## Appendix A. Component yields and size of the altered layer from a sputtering transient

### A.1 Problem and data

A gallium arsenide surface, initially of bulk composition, is bombarded with Ar$^+$ ions of fixed energy and angle of incidence. From the change of its surface composition and from its loss of mass we infer the three parameters of a mixed-layer model, namely the two component yields and the number of atoms per area in the layer, together with their errors. The label A stands for Ga and B for As, and the bulk atomic fractions are $c_A=c_B=1/2$. The fluence $\Phi$ is the number of ions that have struck unit area of the surface.

All readings were made up for this exercise and are rounded as measured data are. The parameters inferred from them therefore belong to the model and are not measured properties of GaAs.

**Table A1.** Gallium fraction at the surface against fluence.

| $i$ | Fluence $\Phi_i$ (cm$^{-2}$) | Reading $x_i$ |
|---|---|---|
| 1 | 1.0 × 10¹⁵ | 0.541 |
| 2 | 2.0 × 10¹⁵ | 0.561 |
| 3 | 3.0 × 10¹⁵ | 0.583 |
| 4 | 5.0 × 10¹⁵ | 0.598 |
| 5 | 8.0 × 10¹⁵ | 0.615 |
| 6 | 1.5 × 10¹⁶ | 0.616 |

Each reading has an independent Gaussian error of zero mean and standard deviation $\sigma$ = 0.003, rounding included. The bombardment is then continued, and between the fluences $\Phi_{\mathrm I}$ = 2.0 × 10¹⁶ cm$^{-2}$ and $\Phi_{\mathrm{II}}$ = 2.2 × 10¹⁷ cm$^{-2}$ the sample loses a mass per area $M$ = 2.67 × 10⁻⁵ g/cm$^2$, with standard deviation $\sigma_M$ = 4 × 10⁻⁷ g/cm$^2$.

All recorded fluences share one calibration: they are $1+\varepsilon$ times the true ones, where $\varepsilon$ has zero mean and standard deviation $\sigma_\varepsilon$ = 5 %. The errors of composition, mass and fluence scale are mutually independent. The atomic masses, $m_A$ = 69.72 amu and $m_B$ = 74.92 amu, and the bulk fractions are taken as free of error.

### A.2 The forward model

The model rests on four premises.

1. The altered layer holds a constant number $N$ of atoms per area and is uniformly mixed, with fractions $x_A=x$ and $x_B=1-x$. The solid beneath it keeps the bulk composition.
2. One ion removes on average $Y_Ax_A$ atoms of A and $Y_Bx_B$ atoms of B from the layer. The component yields $Y_A$ and $Y_B$ are positive constants, no atom is redeposited, and no argon is retained.
3. As the surface recedes, each removed atom is replaced by one from the bulk, which is of kind A with probability $c_A$. There is no other exchange between layer and bulk, by diffusion or by segregation.
4. A composition reading equals $x$ apart from its random error. Section A.6 relaxes this premise.

The total yield is $Y=Y_Ax+Y_B(1-x)$. Per ion the layer loses $Y_Ax$ atoms of A and gains $c_AY$, so that, with $c_A+c_B=1$,

$$
N\frac{dx}{d\Phi}=c_AY-Y_Ax=c_AY_B-Dx,\qquad D=c_BY_A+c_AY_B . \tag{A1}
$$

The right side vanishes at the steady composition

$$
x_\infty=\frac{c_AY_B}{D},\qquad \frac{x_\infty}{1-x_\infty}=\frac{c_AY_B}{c_BY_A}. \tag{A2}
$$

By (A1) the difference $x-x_\infty$ decays at the rate $D/N$ per unit fluence. With $x(0)=c_A$ the solution is

$$
x(\Phi)=c_A+a\left(1-e^{-\Phi/\Phi_0}\right),\qquad \Phi_0=\frac{N}{c_BY_A+c_AY_B}, \tag{A3}
$$

where the amplitude is

$$
a=x_\infty-c_A=\frac{c_Ac_B\,(Y_B-Y_A)}{D}. \tag{A4}
$$

The layer thus becomes enriched in the component of lower yield. In the steady state the total yield is $Y_\infty=Y_AY_B/D$, and the two partial yields are

$$
Y_Ax_\infty=c_AY_\infty,\qquad Y_B(1-x_\infty)=c_BY_\infty , \tag{A5}
$$

so the atoms leave in the proportions of the bulk.

The mass removed per ion is $m_AY_Ax+m_BY_B(1-x)$. We insert $x=x_\infty-ae^{-\Phi/\Phi_0}$, use (A5), and integrate from $\Phi_{\mathrm I}$ to $\Phi_{\mathrm{II}}$. With $\bar m=c_Am_A+c_Bm_B$ this gives

$$
M=\bar mY_\infty(\Phi_{\mathrm{II}}-\Phi_{\mathrm I})+(m_BY_B-m_AY_A)\,a\,\Phi_0\left(e^{-\Phi_{\mathrm I}/\Phi_0}-e^{-\Phi_{\mathrm{II}}/\Phi_0}\right). \tag{A6}
$$

### A.3 Inversion

Multiplying $Y_A$, $Y_B$ and $N$ by a common factor leaves $a$ and $\Phi_0$ unchanged, and with them the whole curve (A3). Composition readings, however precise, therefore determine no more than the two combinations $Y_A/N$ and $Y_B/N$. The mass loss (A6) is proportional to the common factor and fixes it.

We drop the second term of (A6), whose size is checked in Section A.4, and obtain

$$
Y_\infty=\frac{M}{\bar m\,(\Phi_{\mathrm{II}}-\Phi_{\mathrm I})}. \tag{A7}
$$

Equation (A5) then gives the component yields. Inserting them in $D$ gives $D=c_Ac_BY_\infty/[x_\infty(1-x_\infty)]$, and $N=D\Phi_0$ follows from (A3):

$$
Y_A=\frac{c_AY_\infty}{x_\infty},\qquad Y_B=\frac{c_BY_\infty}{1-x_\infty},\qquad N=\frac{c_Ac_B\,Y_\infty\Phi_0}{x_\infty(1-x_\infty)}. \tag{A8}
$$

Each set of values with $0<x_\infty<1$, $\Phi_0>0$ and $Y_\infty>0$ thus corresponds to one set of positive model parameters. For $a=0$ the curve (A3) is flat and carries no information on $\Phi_0$, so the determination of $N$ requires $Y_A\ne Y_B$.

### A.4 Fit and inferred parameters

Define

$$
y_i=x_i-c_A,\qquad u_i=\frac{\Phi_i}{\Phi_0},\qquad f_i=1-e^{-u_i},\qquad g_i=u_ie^{-u_i},
$$

and write $S_{fg}=\sum_i f_ig_i$, and likewise for the other sums of products. For equal, independent Gaussian errors the likelihood is greatest where

$$
\chi^2=\frac{1}{\sigma^2}\sum_i\,(y_i-af_i)^2
$$

is least. Since $\Phi_0\,\partial f_i/\partial\Phi_0=-g_i$, the conditions for a stationary point with $a\neq0$ are

$$
\sum_i(y_i-af_i)f_i=0,\qquad \sum_i(y_i-af_i)g_i=0 . \tag{A9}
$$

The first gives the amplitude, and eliminating it from the second leaves one equation for $\Phi_0$:

$$
a=\frac{S_{yf}}{S_{ff}},\qquad S_{yf}S_{fg}=S_{yg}S_{ff}. \tag{A10}
$$

For Table A1, the root at which $\chi^2$ has its minimum is $\Phi_0$ = 2.54 × 10¹⁵ cm$^{-2}$. There $a$ = 0.1172, and hence $x_\infty$ = 0.6172.

**Table A2.** Fitted fractions and residuals.

| $i$ | $c_A+af_i$ | $(y_i-af_i)/\sigma$ |
|---|---|---|
| 1 | 0.5381 | 0.96 |
| 2 | 0.5638 | -0.94 |
| 3 | 0.5812 | 0.60 |
| 4 | 0.6008 | -0.94 |
| 5 | 0.6122 | 0.94 |
| 6 | 0.6169 | -0.31 |

The residuals give $\chi^2$ = 4.0. For a fit linearised in its two parameters, six readings leave four degrees of freedom, so that $\chi^2$ has mean 4 and standard deviation $\sqrt8$. The value found lies within one standard deviation of this mean, and the data are consistent with a single exponential.

The fluence $\Phi$ is varied in the figure, which compares the readings of Table A1 with the transient (A3) for the fitted values $a$ = 0.1172 and $\Phi_0$ = 2.54 × 10¹⁵ cm$^{-2}$. The gallium fraction rises from its bulk value $c_A=1/2$ and levels off towards $x_\infty$ = 0.6172 within a few times $\Phi_0$. The first four readings trace the rise and its curvature, the last two lie near the steady composition, and each is within $\sigma$ = 0.003 of the curve.

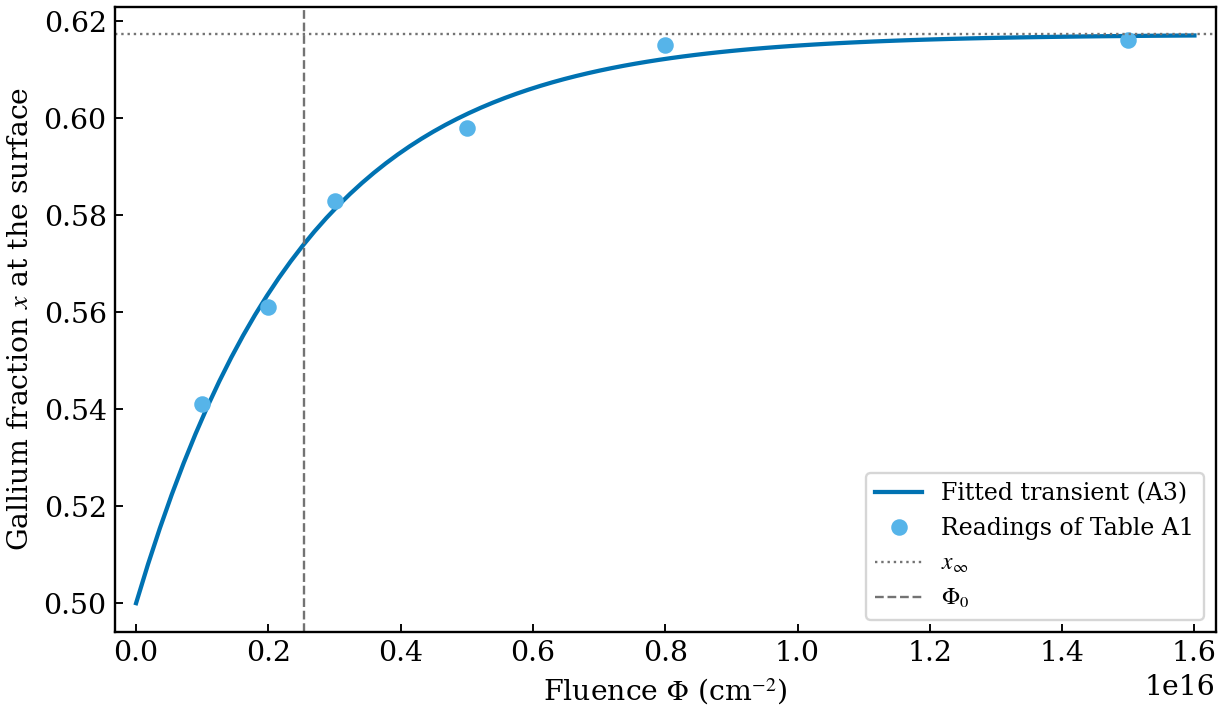

With $\bar m$ = 72.32 amu, (A7) gives $Y_\infty$ = 1.11 atoms per ion. Equation (A8) then yields $Y_A$ = 0.901, $Y_B$ = 1.452 and $N$ = 2.99 × 10¹⁵ cm$^{-2}$. At these values the dropped term of (A6) is a fraction 3.3 × 10⁻⁷ of $M$, less than a thousandth of the relative error $\sigma_M/M$.

### A.5 Propagation of the errors

We work to first order in the errors and evaluate all coefficients at the fitted parameters.

**From the readings to the transient.** Let errors $\delta x_i$ shift the fitted amplitude by $\delta a$ and the relaxation fluence by the fraction $\delta\lambda=\delta\Phi_0/\Phi_0$. The fitted curve at $\Phi_i$ then moves by $f_i\,\delta a-ag_i\,\delta\lambda$. Linearising (A9) about error-free data, for which the residuals vanish, gives

$$
S_{ff}\,\delta a-aS_{fg}\,\delta\lambda=\sum_if_i\,\delta x_i,\qquad
S_{fg}\,\delta a-aS_{gg}\,\delta\lambda=\sum_ig_i\,\delta x_i .
$$

With $\Delta=S_{ff}S_{gg}-S_{fg}^2$ the solution is

$$
\delta a=\frac1\Delta\sum_i(S_{gg}f_i-S_{fg}g_i)\,\delta x_i,\qquad
\delta\lambda=\frac1{a\Delta}\sum_i(S_{fg}f_i-S_{ff}g_i)\,\delta x_i . \tag{A11}
$$

The ratio $g_i/f_i=u_i/(e^{u_i}-1)$ decreases strictly with $u_i$. By the Cauchy–Schwarz inequality, $\Delta$ is therefore positive once the data contain two different nonzero fluences.

We form the squares and the product of the expressions (A11) and average them with $\langle\delta x_i\,\delta x_j\rangle=\sigma^2\delta_{ij}$. The sums reduce to $S_{gg}\Delta$, $S_{ff}\Delta$ and $S_{fg}\Delta$, so the variances and the covariance are

$$
\sigma_a^2=\frac{\sigma^2S_{gg}}{\Delta},\qquad
\sigma_\lambda^2=\frac{\sigma^2S_{ff}}{a^2\Delta},\qquad
C=\langle\delta a\,\delta\lambda\rangle=\frac{\sigma^2S_{fg}}{a\Delta}. \tag{A12}
$$

Here $S_{ff}$ = 3.531, $S_{fg}$ = 0.9149, $S_{gg}$ = 0.4246 and $\Delta$ = 0.662. These give $\sigma_a$ = 0.0024 and $\sigma_\lambda$ = 5.9 %, with the correlation coefficient $C/(\sigma_a\sigma_\lambda)$ = 0.75.

At fixed $u_i$, the relative error of $\Phi_0$ grows as $1/|a|$ when the two yields approach each other. It also depends on how far the readings extend. To first order in $u_i$ the model is $y_i=(a/\Phi_0)\Phi_i$, which contains the single combination $a/\Phi_0=c_Ac_B(Y_B-Y_A)/N$, so the curvature of the transient is needed to separate $a$ from $\Phi_0$. Keeping just the first three fluences in the sums of (A12) raises $\sigma_\lambda$ to 27 %.

**From the fluence scale.** If every fluence is multiplied by $1+\varepsilon$, the fit reproduces the same $u_i$ and the same $a$ with $\Phi_0$ multiplied by $1+\varepsilon$. By (A7), $Y_\infty$ is divided by the same factor. Both component yields are then divided by $1+\varepsilon$, while their ratio and the product $Y_\infty\Phi_0$ stay as they were. The inferred $N$ is thus independent of the fluence calibration.

**To the model parameters.** Logarithmic differentiation of (A7) and (A8), with $\delta x_\infty=\delta a$, gives

$$
\begin{aligned}
\frac{\delta Y_A}{Y_A}&=-\frac{\delta a}{x_\infty}+\frac{\delta M}{M}-\varepsilon,\\
\frac{\delta Y_B}{Y_B}&=\frac{\delta a}{1-x_\infty}+\frac{\delta M}{M}-\varepsilon,\\
\frac{\delta N}{N}&=\delta\lambda+\kappa\,\delta a+\frac{\delta M}{M},\qquad
\kappa=\frac{2x_\infty-1}{x_\infty(1-x_\infty)} .
\end{aligned} \tag{A13}
$$

In these expressions $\delta a$ and $\delta\lambda$ are the shifts (A11) due to the composition readings, and $\kappa$ = 0.993. Let $s$ denote a relative standard deviation, with $s_M=\sigma_M/M$, and let $r=Y_B/Y_A$. Since the three sources of error are independent,

$$
\begin{aligned}
s_A^2&=\frac{\sigma_a^2}{x_\infty^2}+s_M^2+\sigma_\varepsilon^2, &
s_B^2&=\frac{\sigma_a^2}{(1-x_\infty)^2}+s_M^2+\sigma_\varepsilon^2,\\
s_r^2&=\frac{\sigma_a^2}{x_\infty^2(1-x_\infty)^2}, &
s_N^2&=\sigma_\lambda^2+2\kappa C+\kappa^2\sigma_a^2+s_M^2 .
\end{aligned} \tag{A14}
$$

**Table A3.** Relative standard deviations in percent. The three contributions add in quadrature.

| Quantity | Composition | Mass | Fluence scale | Total |
|---|---|---|---|---|
| $Y_A$ | 0.39 | 1.50 | 5.00 | 5.23 |
| $Y_B$ | 0.63 | 1.50 | 5.00 | 5.26 |
| $r$ | 1.02 | 0 | 0 | 1.02 |
| $N$ | 6.09 | 1.50 | 0 | 6.27 |

Under premises 1 to 4 the solution of the inverse problem is therefore

- $Y_{\mathrm{Ga}}$ = 0.90 ± 0.05 and $Y_{\mathrm{As}}$ = 1.45 ± 0.08 atoms per ion,
- $Y_{\mathrm{As}}/Y_{\mathrm{Ga}}$ = 1.613 ± 0.016,
- $N$ = 2.99 × 10¹⁵ cm$^{-2}$, with a standard deviation of 1.9 × 10¹⁴ cm$^{-2}$.

The fluence scale is the largest source of error for each yield, and the composition readings are the largest for $N$. By (A13) the relative errors of the two yields have the covariance $s_M^2+\sigma_\varepsilon^2-\sigma_a^2/[x_\infty(1-x_\infty)]$, which corresponds to a correlation coefficient of 0.981. Their common part cancels in $r$, so the ratio is determined more precisely than either yield.

### A.6 A probe that also sees the bulk

We now replace premise 4 by the premise that a constant fraction $w$ of the signal, $0<w\le1$, comes from the layer and the rest from the bulk. The error-free reading is then

$$
wx+(1-w)c_A=c_A+wa\left(1-e^{-\Phi/\Phi_0}\right). \tag{A15}
$$

This has the form of (A3), so the fit returns the same $\Phi_0$ and the same residuals, and $\chi^2$ cannot reveal $w$. The fitted amplitude, now written $\hat a$, equals $wa$. For $c_A=c_B=1/2$, (A8) becomes

$$
Y_A=\frac{Y_\infty}{1+2\hat a/w},\qquad Y_B=\frac{Y_\infty}{1-2\hat a/w},\qquad N=\frac{Y_\infty\Phi_0}{1-4\hat a^2/w^2}, \tag{A16}
$$

with $Y_\infty$ again taken from (A7). Positive yields require $w>2\hat a$, that is, $w$ > 0.234. Within this range $Y_A$ rises with $w$, while $Y_B$ and $N$ fall. If $w$ is unknown, the values found for $w=1$ are thus, within their statistical errors, an upper bound on $Y_{\mathrm{Ga}}$ and lower bounds on $Y_{\mathrm{As}}$, $r$ and $N$.

For an assumed $w$ = 0.7, (A16) gives $Y_{\mathrm{Ga}}$ = 0.83, $Y_{\mathrm{As}}$ = 1.67 and $N$ = 3.19 × 10¹⁵ cm$^{-2}$. The yield ratio rises by 24 %, more than ten times its standard deviation in Table A3, whereas $N$ rises by 6.4 %, less than twice its own. The ratio and its standard deviation given in Section A.5 therefore rest on premise 4, that is, on $w=1$.